\section*{Inferring the asymptotic-correction shift from exchange energies of a process-gas dimer}

Two closed-shell gas molecules repel each other when their electron clouds overlap. In symmetry-adapted perturbation theory this repulsion appears at first order as the exchange energy, which arises from antisymmetrizing the product of the two monomer wave functions. When the monomers are described by Kohn--Sham (KS) orbitals, an error in the orbital tails becomes an error in the exchange energy. We derive that error, infer from two sets of exchange energies the potential shift that corrects it, and carry the uncertainty of the data through to the shift.

\subsection*{Premises and conventions}

Equations are in atomic units: energies in hartree (27.21 eV) and lengths in bohr (0.529 \AA). The dimer consists of two identical, neutral, closed-shell molecules of a model process gas, with centres a distance $R$ apart. Each molecule is represented by one doubly occupied, spherical, nodeless orbital, its highest occupied molecular orbital (HOMO). We write it as $\phi=u(r)/(\sqrt{4\pi}\,r)$, where
\begin{equation}
-\tfrac12 u''+v(r)\,u=\varepsilon u,\qquad u(0)=0,\qquad \int_0^\infty u^2\,dr=1 .
\label{eq:radial}
\end{equation}
The potentials $v(r)$ are fixed functions and are not iterated to self-consistency.

Two descriptions of the monomer are compared: a reference, with subscript 0, and an uncorrected KS description. The $S^2$ approximation to the exchange energy keeps the terms of second order in the overlap $S$ of orbitals on different molecules. We model these terms by
\begin{equation}
E_0=K(R)\,S_0^2,\qquad E_{\rm KS}=c\,K(R)\,S_{\rm KS}^2 ,
\label{eq:model}
\end{equation}
with an unspecified positive function $K(R)$ and an unknown positive constant $c$. The function $K$ cancels from the error factor
\begin{equation}
F(R)=\frac{E_{\rm KS}}{E_0}=c\left(\frac{S_{\rm KS}}{S_0}\right)^2 .
\label{eq:F}
\end{equation}

\subsection*{From the eigenvalue to the exchange error}

Let the potential approach $v_\infty-q/r$ at large $r$. Inserting $u\sim r^{\nu}e^{-kr}$ into Eq.~\eqref{eq:radial} and matching the terms of order 1 and $1/r$ gives
\begin{equation}
k=\sqrt{2(v_\infty-\varepsilon)},\qquad \nu=q/k .
\label{eq:tail}
\end{equation}
The density $2\phi^2$ therefore decays as $e^{-2kr}$ times a power of $r$.

The reference potential reproduces the ground-state density of the neutral molecule and has $v_\infty=0$ and $q=1$. By the ionization-potential theorem its HOMO eigenvalue is $-I$, where $I$ is the ionization energy. The uncorrected potential is taken to vanish exponentially, so that $v_\infty=0$ and $q=0$, and to have an eigenvalue $\varepsilon_{\rm HOMO}$ between $-I$ and 0. The two decay constants and the eigenvalue offset $\Delta$ are
\begin{equation}
\kappa=\sqrt{2I},\qquad \kappa_{\rm KS}=\sqrt{-2\varepsilon_{\rm HOMO}},\qquad
\Delta=I+\varepsilon_{\rm HOMO}=\tfrac12\left(\kappa^2-\kappa_{\rm KS}^2\right)>0 .
\label{eq:kappa}
\end{equation}

To find the overlap, let $r_a$ and $r_b$ be the distances from the two centres, and set $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$. After integration over the azimuth the volume element is $\pi R\,r_ar_b\,d\xi\,d\eta$, so
\begin{equation}
S=\frac R4\int_1^\infty d\xi\int_{-1}^{1}d\eta\;u(r_a)\,u(r_b).
\label{eq:overlap}
\end{equation}
The exponentials of the two orbitals combine to $e^{-kR\xi}$. Taking $e^{-kR}$ out of the integral leaves a positive factor that lies between two powers of $R$ at large $R$. Hence $(\ln S)/R\to-k$, and Eq.~\eqref{eq:F} gives
\begin{equation}
\lim_{R\to\infty}\frac{\ln F}{R}=2(\kappa-\kappa_{\rm KS}).
\label{eq:rate}
\end{equation}
At large separation the uncorrected exchange energy is thus too large by $\exp[2(\kappa-\kappa_{\rm KS})R]$, multiplied by a prefactor that varies no faster than a power of $R$. To interpret data at finite $R$ we need this prefactor, and we obtain it from a solvable monomer.

\subsection*{A solvable monomer}

Assume that the reference potential is $-1/r$ at all radii. Then $u_0=2re^{-r}$ and $\kappa=1$, and the ionization energy has the assumed value $I=1/2$, or 13.6 eV. All inferred values below belong to this model molecule. For the uncorrected description take
\begin{equation}
v_{\rm KS}=-g\,(\coth gr-1),\qquad
u_{\rm KS}=\frac{2\sqrt{1-g^2}}{g}\,e^{-r}\sinh gr ,
\label{eq:ks}
\end{equation}
with an unknown parameter $0<g<1$. Near the centre $v_{\rm KS}$ approaches $-1/r+g$, the reference potential raised by a constant. Far away it vanishes as $-2ge^{-2gr}$. The orbital is normalized and nodeless, and substitution into Eq.~\eqref{eq:radial} shows that it is the ground state, with
\begin{equation}
\varepsilon_{\rm HOMO}=-\tfrac12(1-g)^2,\qquad \kappa-\kappa_{\rm KS}=g,\qquad \Delta=g-\tfrac12g^2 .
\label{eq:shift}
\end{equation}

In Eq.~\eqref{eq:overlap} we use $2\sinh gr_a\sinh gr_b=\cosh gR\xi-\cosh gR\eta$. Both integrals are then elementary, and $S_{\rm KS}=e^{-R}P(g,R)$ with
\begin{equation}
P(g,R)=\frac{1}{g^2}\left[\cosh gR+g\sinh gR-(1-g^2)\frac{\sinh gR}{gR}\right].
\label{eq:P}
\end{equation}
Expansion in $g$ gives
\begin{equation}
P(g,R)=\sum_{n=0}^\infty a_n(R)\,g^{2n},\qquad
a_n(R)=\frac{R^{2n}}{(2n+1)!}\left[1+R+\frac{R^2}{2n+3}\right].
\label{eq:series}
\end{equation}
The limit $g\to0$ recovers the reference, $S_0=e^{-R}P(0,R)$ with $P(0,R)=1+R+R^2/3$.

Every term of the series is positive, and the bracket in $a_n$ is largest for $n=0$. For every $R>0$ it follows that
\begin{equation}
1<\left(\frac{S_{\rm KS}}{S_0}\right)^2<\left(\frac{\sinh gR}{gR}\right)^2<e^{2gR}.
\label{eq:bounds}
\end{equation}
In this model the uncorrected overlap is too large at each separation, and the bare exponential is an upper bound on the error of its square. The leading term of Eq.~\eqref{eq:P} at large $R$ supplies the prefactor that Eq.~\eqref{eq:rate} left open:
\begin{equation}
F\sim c\left[\frac{3(1+g)}{2g^2R^2}\right]^2e^{2gR}\qquad(R\to\infty).
\label{eq:asym}
\end{equation}
For the inversion we use the full expression \eqref{eq:P}.

\subsection*{The data}

The table lists exchange energies such as a reference calculation and an uncorrected KS calculation would yield. They are made up for this exercise and rounded to three figures. Each energy carries an independent relative standard uncertainty $\sigma=0.01$, rounding included, and the separations are taken as free of error. The last column is the ratio of the two energies.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $R_i$ (\AA) & $E_0$ (meV) & $E_{\rm KS}$ (meV) & $F_i$ \\
\hline
1 & 3.5 & 10.9 & 15.2 & 1.39 \\
2 & 4.5 & 0.446 & 0.763 & 1.71 \\
3 & 5.5 & 0.0166 & 0.0368 & 2.22 \\
\hline
\end{tabular}
\end{center}

The task is to find $g$ and $c$, and from them $\kappa_{\rm KS}$, $\varepsilon_{\rm HOMO}$ and $\Delta$, with their uncertainties. We use rows 1 and 3 to determine the two parameters and keep row 2 as a test.

\subsection*{Inversion}

Define $y_i=\ln F_i$. Equation~\eqref{eq:F} becomes
\begin{equation}
y_i=\ln c+h(g,R_i),\qquad h(g,R)=2\ln\frac{P(g,R)}{P(0,R)} .
\label{eq:forward}
\end{equation}
Subtracting row 1 from row 3 removes $c$ and leaves one equation for $g$:
\begin{equation}
h(g,R_3)-h(g,R_1)=y_3-y_1\equiv D .
\label{eq:inverse}
\end{equation}

This equation has at most one solution. The bracket in Eq.~\eqref{eq:series} is a quadratic in $R$ with positive coefficients, so $a_n(R_3)/a_n(R_1)$ lies strictly between $(R_3/R_1)^{2n}$ and $(R_3/R_1)^{2n+2}$ and increases with $n$. By the monotonicity theorem for quotients of power series, two convergent series with positive coefficients and increasing coefficient ratios have a quotient that increases with its positive argument. The left side of Eq.~\eqref{eq:inverse} therefore rises monotonically from zero as $g$ increases.

In atomic units the outer separations are $R_1=6.61$ and $R_3=10.39$, and the data give $D=0.464$. Solving Eq.~\eqref{eq:inverse} numerically and returning to row 1 yields
\begin{equation}
g=0.188,\qquad c=e^{\,y_1-h(g,R_1)}=0.965.
\label{eq:solution}
\end{equation}
Equation~\eqref{eq:shift} then gives $\kappa_{\rm KS}=0.812$ per bohr, $\varepsilon_{\rm HOMO}=-8.98$ eV and a shift $\Delta=4.63$ eV.

The prefactor matters in both directions of the problem. At $R_2$ the inferred $g$ gives $(S_{\rm KS}/S_0)^2=1.79$, whereas the bare exponential $e^{2gR_2}$ is 24.4, more than ten times as large. Conversely, reading the data as a constant times $e^{2gR}$ would give $g=D/[2(R_3-R_1)]=0.0613$ and a shift of 1.62 eV, less than half the value just found.

Could a simpler form replace the full overlap at the separations of the data? The figure shows the three measured ratios $F_i$ with the full model $c\,[P(g,R)/P(0,R)]^2$, the bare exponential $c\,e^{2gR}$ and the large-$R$ form \eqref{eq:asym}, all at $g=0.188$ per bohr and $c=0.965$: both simpler forms lie well above the data. A pure exponential drawn through rows 1 and 3 stays close to the full model between them, but its slope falls far short of the asymptotic rate $2g$, and the full model bends upward away from it at larger $R$.

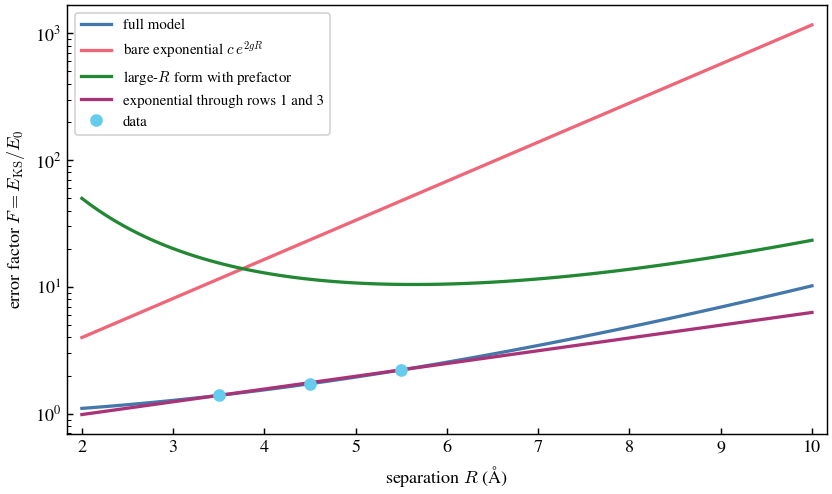

\subsection*{How the errors carry through}

We work to first order in the data errors. Each $y_i$ is a difference of the logarithms of two independent energies, so the $y_i$ are independent and have variance $2\sigma^2$. The sensitivities of the model to $g$ follow from Eq.~\eqref{eq:series}:
\begin{equation}
b_i=\frac{\partial h(g,R_i)}{\partial g}
=\frac{4}{g\,P(g,R_i)}\sum_{n=1}^\infty n\,a_n(R_i)\,g^{2n}.
\label{eq:b}
\end{equation}
At the solution they are $b_1=3.82$, $b_2=5.93$ and $b_3=8.37$. Varying Eq.~\eqref{eq:forward} gives $\delta y_i=\delta\ln c+b_i\,\delta g$, and solving this pair of equations for rows 1 and 3 gives
\begin{equation}
\delta g=\frac{\delta y_3-\delta y_1}{b_3-b_1},\qquad
\delta\ln c=\frac{b_3\,\delta y_1-b_1\,\delta y_3}{b_3-b_1}.
\label{eq:linear}
\end{equation}
Equation~\eqref{eq:shift} adds $\delta\Delta=(1-g)\,\delta g$. Summing the variances of the independent terms, we obtain
\begin{equation}
\sigma_g=\frac{2\sigma}{b_3-b_1},\qquad
\sigma_\Delta=(1-g)\,\sigma_g,\qquad
\frac{\sigma_c}{c}=\frac{\sigma\sqrt{2(b_1^2+b_3^2)}}{b_3-b_1}.
\label{eq:sigmas}
\end{equation}
Since $I$ is fixed by the model, $\kappa_{\rm KS}$ has the same uncertainty as $g$, and $\varepsilon_{\rm HOMO}$ the same as $\Delta$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Inferred value & Standard uncertainty \\
\hline
$g$ (per bohr) & 0.188 & 0.004 \\
$\kappa_{\rm KS}$ (per bohr) & 0.812 & 0.004 \\
$c$ & 0.96 & 0.03 \\
$\varepsilon_{\rm HOMO}$ (eV) & $-8.98$ & 0.10 \\
$\Delta$ (eV) & 4.63 & 0.10 \\
\hline
\end{tabular}
\end{center}

The constant $c$ lies within two standard uncertainties of 1, so the data are compatible with an exchange error that comes from the overlap alone.

Row 2 tests the model through the residual $\rho=y_2-\ln c-h(g,R_2)$. With $\theta=(b_2-b_1)/(b_3-b_1)$, Eq.~\eqref{eq:linear} gives $\delta\rho=\delta y_2-(1-\theta)\,\delta y_1-\theta\,\delta y_3$, and hence
\begin{equation}
\sigma_\rho=\sigma\sqrt{2\left[1+(1-\theta)^2+\theta^2\right]}.
\label{eq:residual}
\end{equation}
We find $\rho=-0.008$ and $\sigma_\rho=0.017$. The unused row agrees with the model within one standard uncertainty.

Correlated errors follow from the same linearization. A common scale error in either energy column adds the same amount to each $y_i$; it changes $c$ and leaves $g$ and $\Delta$ unchanged. An error that multiplies the ratio $F$ by a factor proportional to $R^p$ changes $D$ by $p\ln(R_3/R_1)$, and the shift by
\begin{equation}
\delta\Delta=\frac{(1-g)\,p\,\ln(R_3/R_1)}{b_3-b_1}.
\label{eq:drift}
\end{equation}
An assumed drift exponent $p=0.1$ produces $\delta\Delta=0.22$ eV, which exceeds $\sigma_\Delta$. The tabulated uncertainty is thus conditional on the premise in Eq.~\eqref{eq:model} that $c$ does not depend on $R$.

\subsection*{Applying the inferred shift}

Lowering the whole uncorrected potential by $\Delta$ moves its eigenvalue to $\varepsilon_{\rm HOMO}-\Delta=-I$. It also moves $v_\infty$ to $-\Delta$, so by Eq.~\eqref{eq:tail} the decay constant stays at $\kappa_{\rm KS}$. To change the decay, the asymptotic correction (AC) lowers the inner, or bulk, part of the potential and splices on a tail that tends to zero:
\begin{equation}
v_{\rm AC}(r)=
\begin{cases}
v_{\rm KS}(r)-\Delta, & r<r_c,\\
-1/r, & r\ge r_c .
\end{cases}
\label{eq:ac}
\end{equation}
We choose $r_c$ to make the potential continuous. By Eqs.~\eqref{eq:ks} and \eqref{eq:shift}, the two branches differ by
\begin{equation}
w(r)=v_{\rm KS}-\Delta+\frac1r=\frac{g^2}{2}-g\left(\coth gr-\frac{1}{gr}\right).
\label{eq:w}
\end{equation}
The expression in parentheses is the Langevin function, which rises monotonically from 0 to 1. Therefore $w$ has a single zero, which is $r_c$, and is positive inside it. The inferred $g$ gives $r_c=0.798$ \AA.

The corrected potential equals the reference potential plus the non-negative term $w$ inside $r_c$, so its lowest eigenvalue $\varepsilon_{\rm AC}$ cannot lie below $-I$. The variational principle with $u_0$ as trial function bounds it from above:
\begin{equation}
0\le\varepsilon_{\rm AC}+I\le B,\qquad B=\int_0^{r_c}u_0^2\,w\,dr .
\label{eq:acbound}
\end{equation}
Numerical integration gives $B=0.11$ eV. The correction thus reduces the eigenvalue error from 4.63 eV to at most 2.3 percent of that value.

An error in the applied shift is not amplified. The continuous splice can be written as $v_{\rm AC}=\max(v_{\rm KS}-\Delta,\,-1/r)$, so changing the applied shift by $\delta\Delta$ at fixed $v_{\rm KS}$ changes the potential by at most $|\delta\Delta|$ at any radius. By the variational principle the eigenvalue then moves by at most $|\delta\Delta|$.

Finally, $v_{\rm AC}$ vanishes at infinity, so its orbital has the decay constant $\kappa_{\rm AC}=\sqrt{-2\varepsilon_{\rm AC}}$. With $I=1/2$, Eq.~\eqref{eq:acbound} bounds the rate that replaces the right side of Eq.~\eqref{eq:rate}:
\begin{equation}
0\le2(\kappa-\kappa_{\rm AC})\le2\left(1-\sqrt{1-2B}\right).
\label{eq:acrate}
\end{equation}
For the model dimer, the shift inferred from the exchange energies lowers the asymptotic growth rate of $\ln F$ from 0.71 per \AA\ to at most 0.015 per \AA.